# Two anyons in a harmonic trap: margin comments on the Leinaas–Myrheim spectrum

## Premises

**P1 (dynamics).** Two identical particles of mass $m$, without internal degrees of freedom, move in a plane. At distinct positions $\mathbf r_1\ne\mathbf r_2$ their Hamiltonian is

$$H=-\frac{\hbar^2}{2m}\left(\nabla_1^2+\nabla_2^2\right)+\frac{m\omega^2}{2}\left(r_1^2+r_2^2\right),\qquad \omega>0 .$$

**P2 (exchange).** A configuration is an unordered pair of distinct points. The wave function $\Psi$ has one complex component. When it is continued around a closed path in configuration space, it is multiplied by a phase factor. This factor is the same for all states and does not change when the path is continuously deformed.

**P3 (contact).** An admissible state has a finite norm and a finite kinetic energy. The kinetic energy is defined as the integral of $(\hbar^2/2m)(|\nabla_1\Psi|^2+|\nabla_2\Psi|^2)$ over all configurations.

Angles increase counterclockwise.

## Comments on the derivation

### 1. At "separate off the centre of mass"

Put $\mathbf R=(\mathbf r_1+\mathbf r_2)/2$ and $\mathbf r=\mathbf r_1-\mathbf r_2$, a transformation with unit Jacobian. The chain rule gives $\nabla_1=\tfrac12\nabla_R+\nabla_r$ and $\nabla_2=\tfrac12\nabla_R-\nabla_r$. The cross terms cancel in both sums of squares:

$$\nabla_1^2+\nabla_2^2=\tfrac12\nabla_R^2+2\nabla_r^2,\qquad r_1^2+r_2^2=2R^2+\tfrac12r^2 .$$

Hence $H=H_{\rm cm}+H_{\rm rel}$, with

$$H_{\rm cm}=-\frac{\hbar^2}{4m}\nabla_R^2+m\omega^2R^2,\qquad H_{\rm rel}=-\frac{\hbar^2}{m}\nabla_r^2+\frac14m\omega^2r^2. \tag{1}$$

These are two planar oscillators of the same frequency $\omega$, with masses $2m$ and $m/2$. Their oscillator lengths are, respectively,

$$b=\sqrt{\frac{\hbar}{2m\omega}},\qquad a=\sqrt{\frac{2\hbar}{m\omega}} .$$

The exchange condition has to separate as well. Exchanging the particles leaves $\mathbf R$ fixed and sends $\mathbf r$ to $-\mathbf r$, so it acts on the relative factor of a product $\Psi=\Phi(\mathbf R)\,\psi(\mathbf r)$ and leaves $\Phi$ untouched.

### 2. At "an exchange may give any phase"

Write $\mathbf r$ in polar coordinates $(r,\varphi)$. By P2 the point $r=0$ is excluded, and $(r,\varphi)$ and $(r,\varphi+\pi)$ describe the same configuration. The range $0\le\varphi<\pi$ therefore contains each relative configuration once, and all relative integrals below run over this range.

Follow $\varphi$ continuously along a closed path of configurations, allowing it to take any real value. It changes by $s\pi$ with an integer $s$. An integer cannot change under a continuous deformation, so paths with different $s$ are inequivalent. Conversely, two paths with the same starting point and the same $s$ have the same end points in the half-plane $r>0$, $-\infty<\varphi<\infty$. This half-plane is convex, and so is the plane of $\mathbf R$. Linear interpolation thus deforms one path into the other without meeting $r=0$.

The phase factor of P2 is consequently a function $\eta_s$ of $s$. Running through two paths in succession adds their integers and multiplies their factors, so $\eta_s=\eta_1^{\,s}$. Writing $\eta_1=e^{i\pi\alpha}$ with real $\alpha$ defines the statistics parameter:

$$\psi(r,\varphi+\pi)=e^{i\pi\alpha}\,\psi(r,\varphi). \tag{2}$$

A double exchange has $s=2$ and cannot be deformed into the path that stays at rest, which has $s=0$. Nothing in P2 therefore forces $\eta_1^2=1$. The value $\alpha=0$ gives symmetric functions (bosons), $\alpha=1$ gives antisymmetric functions (fermions), and non-integer values define anyons. For each $\alpha$ the density $|\psi|^2$ has period $\pi$ and is a single-valued function of the configuration.

### 3. At "it suffices to take $0\le\alpha\le1$"

Condition (2) is unchanged by $\alpha\to\alpha+2$, so $\alpha$ can be brought into the interval $-1<\alpha\le1$. A reflection of the plane leaves $H$ and P3 unchanged and turns $\psi(r,\varphi)$ into $\psi(r,-\varphi)$. By (2),

$$\psi(r,-\varphi-\pi)=e^{-i\pi\alpha}\,\psi(r,-\varphi),$$

so the reflected function belongs to the parameter $-\alpha$ and has the same energy. The spectrum is thus even in $\alpha$ and periodic with period two, and the interval $0\le\alpha\le1$ supplies all the spectra.

### 4. At "the relative angular momentum is $2l+\alpha$"

Define $u=e^{-i\alpha\varphi}\psi$. By (2), $u$ has period $\pi$, so it has a Fourier series in the functions $e^{2il\varphi}$ with integer $l$. Multiplying back by $e^{i\alpha\varphi}$ shows that the functions

$$\frac{1}{\sqrt\pi}\,e^{ij\varphi},\qquad j=2l+\alpha,\qquad l=0,\pm1,\pm2,\dots \tag{3}$$

form a complete orthonormal set for the angular dependence. They are eigenfunctions of the relative angular momentum $-i\hbar\,\partial_\varphi$ with eigenvalues $\hbar j$. The spacing of two comes from the period $\pi$, and the offset $\alpha$ comes from the exchange phase.

The operator $-i\hbar\,\partial_\varphi$ is symmetric on functions that obey (2). Integration by parts leaves the boundary term $\psi_1^*\psi_2$ taken between $\varphi=0$ and $\varphi=\pi$. It vanishes because the phase factors of $\psi_1^*$ and $\psi_2$ cancel.

The same substitution gives

$$-i\,\partial_\varphi\psi=e^{i\alpha\varphi}\left(-i\,\partial_\varphi+\alpha\right)u .$$

An equivalent description therefore uses the symmetric function $u$ and replaces $-i\partial_\varphi$ by $-i\partial_\varphi+\alpha$ in the Hamiltonian. Below, $\alpha$ stays in the boundary condition (2), and the Hamiltonian is (1).

### 5. At "discard the singular solution"

Insert $\psi=f(\rho)\,e^{ij\varphi}$ into $H_{\rm rel}\psi=E_{\rm rel}\psi$, with the abbreviations

$$\rho=\frac ra,\qquad \varepsilon=\frac{E_{\rm rel}}{\hbar\omega},\qquad \nu=|j| .$$

The polar Laplacian is $\partial_r^2+r^{-1}\partial_r+r^{-2}\partial_\varphi^2$, and $\hbar^2/(ma^2)=m\omega^2a^2/4=\hbar\omega/2$. The radial equation is therefore

$$-\frac12\left(f''+\frac{f'}{\rho}-\frac{\nu^2}{\rho^2}f\right)+\frac12\rho^2f=\varepsilon f. \tag{4}$$

The origin is a regular singular point. A leading power $f\sim\rho^{\,p}$ requires $p^2=\nu^2$. By the Frobenius theorem there are two independent solutions, which begin as $\rho^{\nu}$ and $\rho^{-\nu}$ for $\nu>0$, and as $1$ and $\ln\rho$ for $\nu=0$.

The norm of the singular solution contains $\int_0\rho^{1-2\nu}d\rho$. This diverges for $\nu\ge1$ but converges for $\nu<1$, and the logarithm is square-integrable too. For $0<\alpha<1$ the channels $l=0$, with $\nu=\alpha$, and $l\neq0$, with $\nu>1$, thus behave differently: in the first, normalisability does not decide. For example,

$$f=\rho^{-\alpha}e^{-\rho^2/2}$$

solves (4) with $\nu=\alpha$ and $\varepsilon=1-\alpha$, and its norm integral $\int_0^\infty f^2\rho\,d\rho=\tfrac12\Gamma(1-\alpha)$ is finite.

The kinetic-energy condition of P3 decides. Each angular channel contributes to the kinetic energy a non-negative term proportional to $\int(|f'|^2+\nu^2|f|^2/\rho^2)\,\rho\,d\rho$, so each such term must be finite. For $f=\rho^{-\nu}$, with a lower limit $\delta$,

$$\int_\delta^1 2\nu^2\rho^{-2\nu-1}\,d\rho=\nu\left(\delta^{-2\nu}-1\right),$$

which diverges as $\delta\to0$. For $f=\ln\rho$ and $\nu=0$ the integral is $\ln(1/\delta)$ and diverges as well. For $f=\rho^{\nu}$ it converges. P3 therefore selects $f\sim\rho^{|j|}$ in every channel. This selection is the origin of the absolute value in the spectrum.

### 6. At "the series must terminate"

Put $f=\rho^\nu e^{-\rho^2/2}\,w$. The logarithmic derivative of the prefactor is $\nu/\rho-\rho$. On substitution in (4) the terms in $\rho^{-2}w$ and $\rho^2w$ cancel, leaving

$$\frac{d^2w}{d\rho^2}+\left(\frac{2\nu+1}{\rho}-2\rho\right)\frac{dw}{d\rho}+2(\varepsilon-\nu-1)\,w=0 .$$

With $t=\rho^2$ one has $d/d\rho=2\rho\,d/dt$ and $d^2/d\rho^2=4t(d^2/dt^2)+2(d/dt)$. Division by 4 gives Kummer's equation,

$$t\,\frac{d^2w}{dt^2}+(\nu+1-t)\,\frac{dw}{dt}+\kappa w=0,\qquad \kappa=\frac{\varepsilon-\nu-1}{2}. \tag{5}$$

The solution selected in comment 5 is a power series $w=\sum_{k\ge0}c_kt^k$ with $c_0\ne0$. Comparing coefficients of $t^k$ yields

$$c_{k+1}=\frac{k-\kappa}{(k+1)(k+\nu+1)}\,c_k .$$

Suppose that $\kappa$ is not a non-negative integer. Then no coefficient vanishes, and $(k+1)c_{k+1}/c_k$ tends to 1. From some index onward the coefficients have one sign, and their ratio exceeds $\tfrac34/(k+1)$, which is the ratio in the series of $e^{3t/4}$. For large $t$, $|w|$ then exceeds a positive constant times $e^{3t/4}$. The function $f$ grows at least as fast as $\rho^\nu e^{\rho^2/4}$ and has no finite norm.

Hence $\kappa=n$ with $n=0,1,2,\dots$. The series then stops at degree $n$, the Gaussian makes both integrals of P3 converge at infinity, and (5) gives

$$\varepsilon=2n+\nu+1 . \tag{6}$$

The argument holds for any real $\nu\ge0$, integer or not.

The polynomial $w$ is proportional to the associated Laguerre polynomial $L_n^{\nu}(t)$. For $\nu>-1$ these polynomials are orthogonal and complete on $t>0$ with the weight $t^\nu e^{-t}$, and their squared norm is $\Gamma(n+\nu+1)/n!$. Since $r\,dr=\tfrac12a^2dt$, the normalised relative states are

$$\psi_{nl}=\sqrt{\frac{2(n!)}{\pi a^2\,\Gamma(n+\nu+1)}}\;\rho^{\nu}e^{-\rho^2/2}L_n^{\nu}(\rho^2)\,e^{i(2l+\alpha)\varphi},\qquad \nu=|2l+\alpha| . \tag{7}$$

### 7. At "add the centre-of-mass energy"

The function $\Phi$ is single-valued and regular in the whole plane of $\mathbf R$. Its angular factor is $e^{iM\theta}$, where $\theta$ is the polar angle of $\mathbf R$ and $M$ is any integer. With $\rho=R/b$ its radial equation is (4) with $\nu=|M|$. Comment 6 applies unchanged and gives $E_{\rm cm}=\hbar\omega(2n'+|M|+1)$. Adding this to (6) gives the **Leinaas–Myrheim spectrum**:

$$\boxed{E=\hbar\omega\left(2n+|2l+\alpha|+1\right)+\hbar\omega\left(2n'+|M|+1\right)} \tag{8}$$

Here $n,n'=0,1,2,\dots$, and $l$ and $M$ run over all integers. The angular functions are complete, and so are the radial functions in each channel. The products of centre-of-mass and relative states therefore form a basis, and (8) lists the whole spectrum. It holds for any real $\alpha$ under P1–P3.

### 8. At "the ground state has energy $(2+\alpha)\hbar\omega$"

Let $0\le\alpha\le1$. The minimum of (8) requires $n=n'=M=0$ and the smallest $|2l+\alpha|$. For $l\ge0$ this quantity is at least $\alpha$. For $l\le-1$ it is at least $2-\alpha$, which is not below $\alpha$. Thus $l=0$ attains the minimum:

$$E_0=(2+\alpha)\,\hbar\omega,\qquad \psi_{00}\propto r^{\alpha}e^{i\alpha\varphi}e^{-r^2/2a^2}. \tag{9}$$

Multiply by the centre-of-mass factor $e^{-R^2/2b^2}$ and introduce complex positions $z_1=x_1+iy_1$ and $z_2=x_2+iy_2$. Since $z_1-z_2=re^{i\varphi}$, the identity for $r_1^2+r_2^2$ in comment 1 gives

$$\Psi_0\propto(z_1-z_2)^{\alpha}\exp\left[-\frac{m\omega}{2\hbar}\left(|z_1|^2+|z_2|^2\right)\right],$$

where the power is continued along with $\varphi$. For $\alpha>0$ this function vanishes at contact as $r^\alpha$.

The energy rises linearly from $2\hbar\omega$ for bosons to $3\hbar\omega$ for fermions. For $\alpha<1$ the ground state is non-degenerate. At $\alpha=1$ the state with $l=-1$, whose prefactor is $z_1^*-z_2^*$, has the same energy, so the fermionic ground level is twofold.

### 9. At "linear in $\alpha$, although the radial equation contains $\alpha^2$"

By (7), the ground-state probability density of the scaled separation is

$$P(\rho)=\frac{2\,\rho^{2\alpha+1}e^{-\rho^2}}{\Gamma(1+\alpha)} .$$

The substitution $t=\rho^2$ turns its moments into gamma functions:

$$\langle\rho^{\sigma}\rangle=\frac{\Gamma(1+\alpha+\sigma/2)}{\Gamma(1+\alpha)},\qquad \sigma>-2-2\alpha .$$

For $0<\alpha\le1$ this gives $\langle\rho^2\rangle=1+\alpha$ and $\langle\rho^{-2}\rangle=1/\alpha$. With $f'/f=\alpha/\rho-\rho$, the radial kinetic, angular kinetic and trap energies of the relative motion are, in units of $\hbar\omega$ and in this order,

$$\frac12\left\langle\left(\frac{\alpha}{\rho}-\rho\right)^2\right\rangle=\frac12,\qquad \frac{\alpha^2}{2}\langle\rho^{-2}\rangle=\frac{\alpha}{2},\qquad \frac12\langle\rho^2\rangle=\frac{1+\alpha}{2}.$$

Their sum is $1+\alpha$, in agreement with (6). The angular term is linear because the mean of $\rho^{-2}$ grows as $1/\alpha$ when $\alpha$ decreases, cancelling one power of the coefficient $\alpha^2$. It supplies half of the shift $\alpha\hbar\omega$. The other half is trap energy, gained because the pair spreads out.

The same density gives the root-mean-square separation and the probability $W$ of a separation below a distance $r_0$:

$$r_{\rm rms}=a\sqrt{1+\alpha},\qquad W=\frac{\gamma\!\left(1+\alpha,\;r_0^2/a^2\right)}{\Gamma(1+\alpha)}. \tag{10}$$

Here $\gamma(y,x)=\int_0^x t^{y-1}e^{-t}dt$ is the lower incomplete gamma function. Both formulas also hold at $\alpha=0$.

### 10. At "the levels interpolate between bosons and fermions"

For $0\le\alpha\le1$ the relative levels form two families. For $l\ge0$ put $\Lambda=n+l$, and for $l\le-1$ put $\Lambda=n+|l|-1$. Equation (6) becomes, respectively,

$$\varepsilon=2\Lambda+1+\alpha,\qquad \varepsilon=2\Lambda+3-\alpha .$$

In each family $n$ can take the values $0,\dots,\Lambda$, so the level $\Lambda$ contains $\Lambda+1$ states. The centre-of-mass level $\Lambda'=2n'+|M|$ contains the $\Lambda'+1$ states $M=-\Lambda',-\Lambda'+2,\dots,\Lambda'$. With $Q=2\Lambda+\Lambda'$, the total energies and their multiplicities are

$$E_Q^{+}=(2+Q+\alpha)\hbar\omega,\qquad E_Q^{-}=(4+Q-\alpha)\hbar\omega,\qquad g_Q=\sum_{\Lambda=0}^{\lfloor Q/2\rfloor}(\Lambda+1)(Q-2\Lambda+1). \tag{11}$$

The first multiplicities are $g_0=1$, $g_1=2$, $g_2=5$ and $g_3=8$. One family rises with $\alpha$ and the other falls. A coincidence between the two requires $2\alpha$ to be an integer, so the crossings lie at $\alpha=0$, $\tfrac12$ and $1$.

The falling level $E_0^-$ cuts through the rising level $E_1^+$ at $\alpha=\tfrac12$ in the plot of the three lowest levels (11), drawn in units of $\hbar\omega$ against $\alpha$. Beyond this crossing the first excitation belongs to the relative motion instead of the centre of mass. At $\alpha=1$ the level $E_0^-$ meets the ground level $E_0^+$, which has risen linearly from $2\hbar\omega$ to $3\hbar\omega$, and the two form the twofold fermionic ground level.

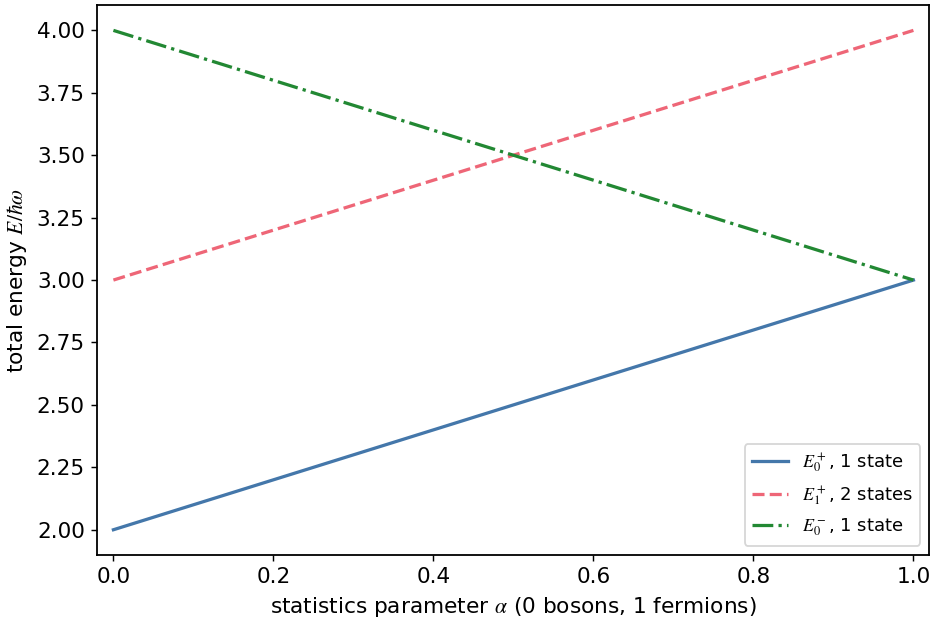

To verify the end points with their multiplicities, form $Z=\sum q^{E/\hbar\omega}$ over all states, with $0<q<1$. The series $\sum_\Lambda(\Lambda+1)x^\Lambda=(1-x)^{-2}$ gives $Z_1(q)=q/(1-q)^2$ for a single planar oscillator, and hence for the centre of mass. Applying it to the two relative families as well gives

$$Z=\frac{q}{(1-q)^2}\cdot\frac{q^{1+\alpha}+q^{3-\alpha}}{(1-q^2)^2}. \tag{12}$$

Now count two bosons or two fermions directly, as unordered pairs of one-particle states. The square $Z_1(q)^2$ counts each pair of different states twice and each doubly occupied state once, while $Z_1(q^2)$ counts the doubly occupied states alone. Including them (upper sign) or excluding them (lower sign) gives

$$\frac12\left[Z_1(q)^2\pm Z_1(q^2)\right]=\frac{q^2\left[(1+q)^2\pm(1-q)^2\right]}{2(1-q)^2(1-q^2)^2}.$$

The square bracket on the right equals $2(1+q^2)$ for bosons and $4q$ for fermions. These results are (12) at $\alpha=0$ and $\alpha=1$. Equal power series have equal coefficients, so (8) reproduces every bosonic and fermionic level with its multiplicity.

## Numerical illustration: a model of two quasiholes in a graphene dot

Model the quasiholes as two particles obeying P1–P3, so that the parabolic trap is the sole potential and there is no magnetic-field or Coulomb term. The assumed parameters are a statistics parameter $\alpha$ of 0.2, an effective mass $m$ of 0.1 electron masses, and a trap quantum $\hbar\omega$ of 2 meV. The following values belong to this model and are not properties of graphene.

The relative oscillator length $a$ is 27.6 nm. By (8) and (11), the five lowest levels are as follows.

| $E/\hbar\omega$ | Non-zero quantum numbers | Number of states | $E$ (meV) |
|---|---|---|---|
| $2+\alpha$ | none | 1 | 4.40 |
| $3+\alpha$ | $M=\pm1$ | 2 | 6.40 |
| $4-\alpha$ | $l=-1$ | 1 | 7.60 |
| $4+\alpha$ | one of $n=1$, $l=1$, $n'=1$, $M=\pm2$ | 5 | 8.40 |
| $5-\alpha$ | $l=-1$ with $M=\pm1$ | 2 | 9.60 |

The ground level lies 0.400 meV above the bosonic value of 4 meV, a fraction $\alpha$ of the way to the fermionic value of 6 meV. The first excitation is a centre-of-mass excitation and costs $\hbar\omega$, which does not involve $\alpha$. The lowest excitation of the relative motion, from $l=0$ to $l=-1$, changes the relative angular momentum from $\alpha\hbar$ to $(\alpha-2)\hbar$. It costs $2(1-\alpha)\hbar\omega$, or 3.20 meV.

The ground-state wave function vanishes at contact as $r^{\alpha}$. By (10), the root-mean-square separation is 30.2 nm, between 27.6 nm for bosons and 39.0 nm for fermions of the same mass in the same trap. The probability of finding the two model quasiholes closer than 10 nm is 0.0739, between 0.123 for bosons and 0.00789 for fermions.